# How fast must the environment be? Comments on the polarisation shift of a level

A dielectric that does not overlap with a localised level shifts the occupied level up and the empty level down by the same energy $P$. With $C=e^2/(4\pi\epsilon_0)$ and static permittivity $\epsilon_s$,

$$P_{\rm surface}=\frac{\epsilon_s-1}{\epsilon_s+1}\,\frac{C}{4(z-z_0)},\qquad P_{\rm cavity}=\Big(1-\frac1{\epsilon_s}\Big)\frac{C}{2R}.$$

Here $z-z_0$ is the height of the level above the image plane, and $R$ is the radius of a spherical cavity with the level at its centre. The gap between two levels with equal $P$ shrinks by $2P$. The comments below follow one premise of this result: that the environment is fast.

**Conventions.** Frequencies are written as energies. $E_n^0$ is the level without the environment, and $\Delta W$ is the change of the screened interaction that the environment causes. The neutral reference system is taken to produce no field in the environment, so the Hartree potential stays as it was. The Green's function $G$ is time-ordered and, until comment 6, is that of the isolated system.

## 1. Beside "$\Delta W$ is a number"

Let $\Delta W(\mathbf r,\mathbf r';\omega)$ be constant over the orbitals, with value $w(\omega)$. The diagonal element of the self-energy contains, for each intermediate orbital $m$, the factor

$$w\int\varphi_n^*\varphi_m\,d^3r\int\varphi_m^*\varphi_n\,d^3r'=w\,\delta_{nm}.$$

Orthogonality removes every orbital except $n$ itself. The spacing between different levels therefore drops out, and the speed of the environment will have to be compared with some other energy.

The static value is $w(0)=-2P$. At a surface, the charge sits at distance $2(z-z_0)$ from its image, which gives $w(0)=-\frac{\epsilon_s-1}{\epsilon_s+1}\frac{C}{2(z-z_0)}$. In the cavity, the polarised wall adds the constant potential energy $w(0)=-(1-1/\epsilon_s)C/R$. Half of $-w(0)$ is the work gained as the polarisation builds up in proportion to the charge.

## 2. Beside "replace $w(\omega)$ by $w(0)$"

This is where the premise enters. With $G$ fixed, the change of the $GW$ self-energy is

$$\Delta\Sigma_n(\omega)=\frac{i}{2\pi}\int_{-\infty}^{\infty}d\omega'\,\frac{w(\omega')}{\omega+\omega'-E_n^0\mp i0},$$

with the upper sign for an occupied level and the lower sign for an empty one. If $w$ is constant, the integral diverges logarithmically at each end, and it has a value only once the cut-off of the two ends is prescribed. The true $w(\omega')$ is even and falls to zero at high frequency, so it prescribes a symmetric cut-off. The principal value then vanishes, the small imaginary part contributes $\pm i\pi$, and

$$\Delta\Sigma_n=\mp\tfrac12 w(0)=\pm P .$$

The factor one half thus comes from the high-frequency decay of the very function that was replaced by a constant.

## 3. Beside "the environment responds at one frequency"

To drop the premise, $w(\omega)$ is needed. Take a local dielectric made of one kind of oscillator with energy $\omega_0$:

$$\epsilon(\omega)=1+\frac{(\epsilon_s-1)\,\omega_0^2}{\omega_0^2-\omega^2}.$$

Insertion into the two electrostatic factors gives

$$\frac{\epsilon-1}{\epsilon+1}=\frac{\epsilon_s-1}{\epsilon_s+1}\,\frac{\Omega^2}{\Omega^2-\omega^2},\quad \Omega=\omega_0\sqrt{\frac{\epsilon_s+1}{2}}\quad\text{(surface)},$$

$$1-\frac1\epsilon=\Big(1-\frac1{\epsilon_s}\Big)\frac{\Omega^2}{\Omega^2-\omega^2},\quad \Omega=\omega_0\sqrt{\epsilon_s}\quad\text{(cavity)}.$$

Both geometries therefore share the form

$$w(\omega)=-2P\,\frac{\Omega^2}{\Omega^2-\omega^2}=P\Omega\left[\frac1{\omega-\Omega+i0}-\frac1{\omega+\Omega-i0}\right].$$

They differ in $P$ and in $\Omega$, and the rest of the argument treats them together.

## 4. Beside "the self-energy is $\pm P$"

For an occupied level, close the contour of comment 2 in the lower half-plane, where the integrand has the single pole $\omega'=\Omega-i0$. For an empty level, close it in the upper half-plane, where the single pole is $\omega'=-\Omega+i0$. The results are

$$\Delta\Sigma_n^{\rm occ}(\omega)=\frac{P\Omega}{\omega-E_n^0+\Omega},\qquad \Delta\Sigma_n^{\rm emp}(\omega)=\frac{P\Omega}{\omega-E_n^0-\Omega}.$$

At $\omega=E_n^0$ they equal $+P$ and $-P$ for every $\Omega>0$. A self-energy evaluated at the unshifted level does not notice whether the environment is fast. The premise matters once the self-energy is evaluated at the shifted level.

## 5. Beside "the level moves by $P$": the first correction

The quasiparticle energy solves $E_n=E_n^0+\Delta\Sigma_n(E_n)$. Write $E_n=E_n^0+x$ for an occupied level and $E_n=E_n^0-x$ for an empty one. Both cases lead to the same equation,

$$x=\frac{P\Omega}{\Omega+x},\qquad x=\frac{\Omega}{2}\left(\sqrt{1+\frac{4P}{\Omega}}-1\right).$$

Expansion in $P/\Omega$ gives

$$\boxed{x=P-\frac{P^2}{\Omega}+\dots}$$

The one-shot calculation, with $G$ and $W$ both fixed, therefore closes the gap by $2P-2P^2/\Omega$ to this order. "Fast" means $P\ll\Omega$: the shift itself is the energy to compare with the response energy. The square root has its branch point at $P/\Omega=-1/4$, so the series converges for $P/\Omega<1/4$.

The full reduction follows from the quadratic equation as $P-x=x^2/\Omega$. Since $x<P$, it is smaller than the first term $P^2/\Omega$.

## 6. Beside "so the true shift is smaller than $P$"

That conclusion does not follow. The model can be solved without a self-energy. The modes of the dielectric that couple to the charge are harmonic and share the energy $\Omega$, and a charge at rest couples to one normalised combination of them, with operator $b$. After an electron has been removed from level $n$, this mode has the Hamiltonian

$$h=\Omega\,b^\dagger b+g\,(b+b^\dagger),\qquad g^2=P\Omega .$$

Completing the square gives

$$h=\Omega\Big(b^\dagger+\frac g\Omega\Big)\Big(b+\frac g\Omega\Big)-\frac{g^2}{\Omega}.$$

The lowest energy is $-g^2/\Omega=-P$. The removal level is the energy before minus the energy after, $E_n^0+P$, with no correction in $P/\Omega$. An added electron also lowers the mode energy by $P$, so the empty level lies at $E_n^0-P$.

The term $-P^2/\Omega$ is thus an error of the one-shot scheme. The missing pieces can be named. With $y=\omega-E_n^0$, the resolvent $\langle0|(y+h)^{-1}|0\rangle$ gives the self-energy as a continued fraction:

$$\Delta\Sigma_n^{\rm occ}=\cfrac{g^2}{y+\Omega-\cfrac{2g^2}{y+2\Omega-\dots}}=\frac{g^2}{y+\Omega}+\frac{2g^4}{(y+\Omega)^2(y+2\Omega)}+\dots$$

The second term equals $P^2/\Omega$ at $y=0$ and cancels the correction of comment 5. Its factor 2 counts two diagrams of equal value: in one the two mode lines are nested, in the other they cross. This separates three schemes with fixed $W$:

- **One-shot $G$.** Both diagrams are missing, and $x=P-P^2/\Omega+\dots$
- **Fully self-consistent $G$.** The nested diagram is present and the crossed one, a vertex correction, is missing. Then $x=P-P^2/(2\Omega)+\dots$
- **Self-consistent level energy alone.** The pole of $G$ is moved to $E_n$, the denominator of comment 4 becomes $\pm\Omega$ at the solution, and $x=P$.

The third scheme reaches the model's pole although it contains neither diagram explicitly. To order $P^2/\Omega$, moving the pole changes the self-energy by the amount that the two diagrams supply together.

## 7. Beside "how large is it?": a level at a gate oxide

Take a model gate oxide with fixed ions, an assumed electronic permittivity $\epsilon_s=$ 4 and an assumed oscillator energy $\omega_0=$ 12 eV. An occupied and an empty level lie either in vacuum at an assumed height of 0.3 nm above the image plane, or at the centre of an empty void of assumed radius 0.3 nm in the oxide. $\Delta W$ is taken as constant over both orbitals.

| Quantity | Above the surface | In the void |
|---|---|---|
| Static shift $P$ (eV) | 0.720 | 1.80 |
| Response energy $\Omega$ (eV) | 19.0 | 24 |
| First correction $-P^2/\Omega$ (meV) | −27.3 | −135 |
| Full one-shot correction $x-P$ (meV) | −25.4 | −118 |
| Static gap reduction $2P$ (eV) | 1.44 | 3.60 |
| One-shot gap reduction $2x$ (eV) | 1.39 | 3.36 |

The first correction amounts to 3.79 percent of $P$ above the surface and 7.50 percent in the void. The void has the higher response energy, yet its relative correction is larger, because its $P$ grows by a larger factor than its $\Omega$. These values belong to the model oxide. By comment 6, they measure what the one-shot scheme loses, while the poles of the model stay at $E_n^0\pm P$.

The level shift $x$, divided by its static value $P$, is plotted against $P/\Omega$ for the full one-shot solution and for its first correction, with vertical lines at the two positions in the model oxide. Both curves fall away from the model's pole at $x=P$ as the environment becomes slower. The first correction stays close to the full solution at the two marked positions but exaggerates the loss further to the right.

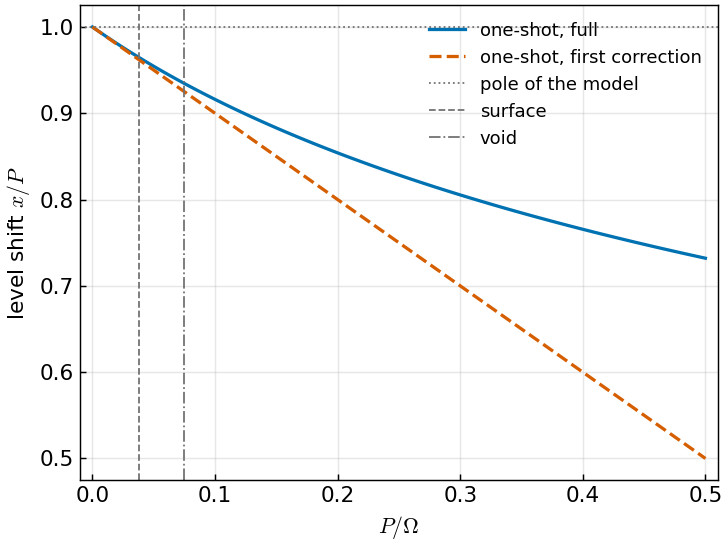

## 8. Beside "then speed never matters"

The position of the pole does not depend on $\Omega$, but its weight does. The weight is the squared overlap between the undisplaced and the displaced ground state of the mode:

$$Z=e^{-g^2/\Omega^2}=e^{-P/\Omega}.$$

The rest of the removal spectrum lies at $E_n^0+P-k\Omega$ with $k=1,2,\dots$ Its moments follow from $h$. Since $\langle0|h|0\rangle=0$, the centre of the whole spectrum is $E_n^0$. Since $\langle0|h^2|0\rangle=g^2$, its standard deviation is $\sqrt{P\Omega}$.

For the model oxide, $Z$ is 0.963 above the surface and 0.928 in the void, so most of the weight sits in the shifted pole. Now let the same surface shift $P$ come from a slow mode with an assumed energy $\Omega=$ 0.1 eV. The pole still lies at $E_n^0+P$, but its weight is 7.47 × 10⁻⁴. The spectrum is centred on $E_n^0$ with a standard deviation of 0.268 eV, and the one-shot equation returns $x=$ 0.223 eV instead of $P=$ 0.720 eV. Here $P/\Omega=$ 7.20 lies outside the convergence range of comment 5, so the first correction no longer estimates the change.

In the limit $\Omega\to0$ at fixed $P$, the standard deviation vanishes and the entire spectrum contracts to $E_n^0$. The premise of a fast environment therefore secures the identification of the shifted pole with the main spectral line.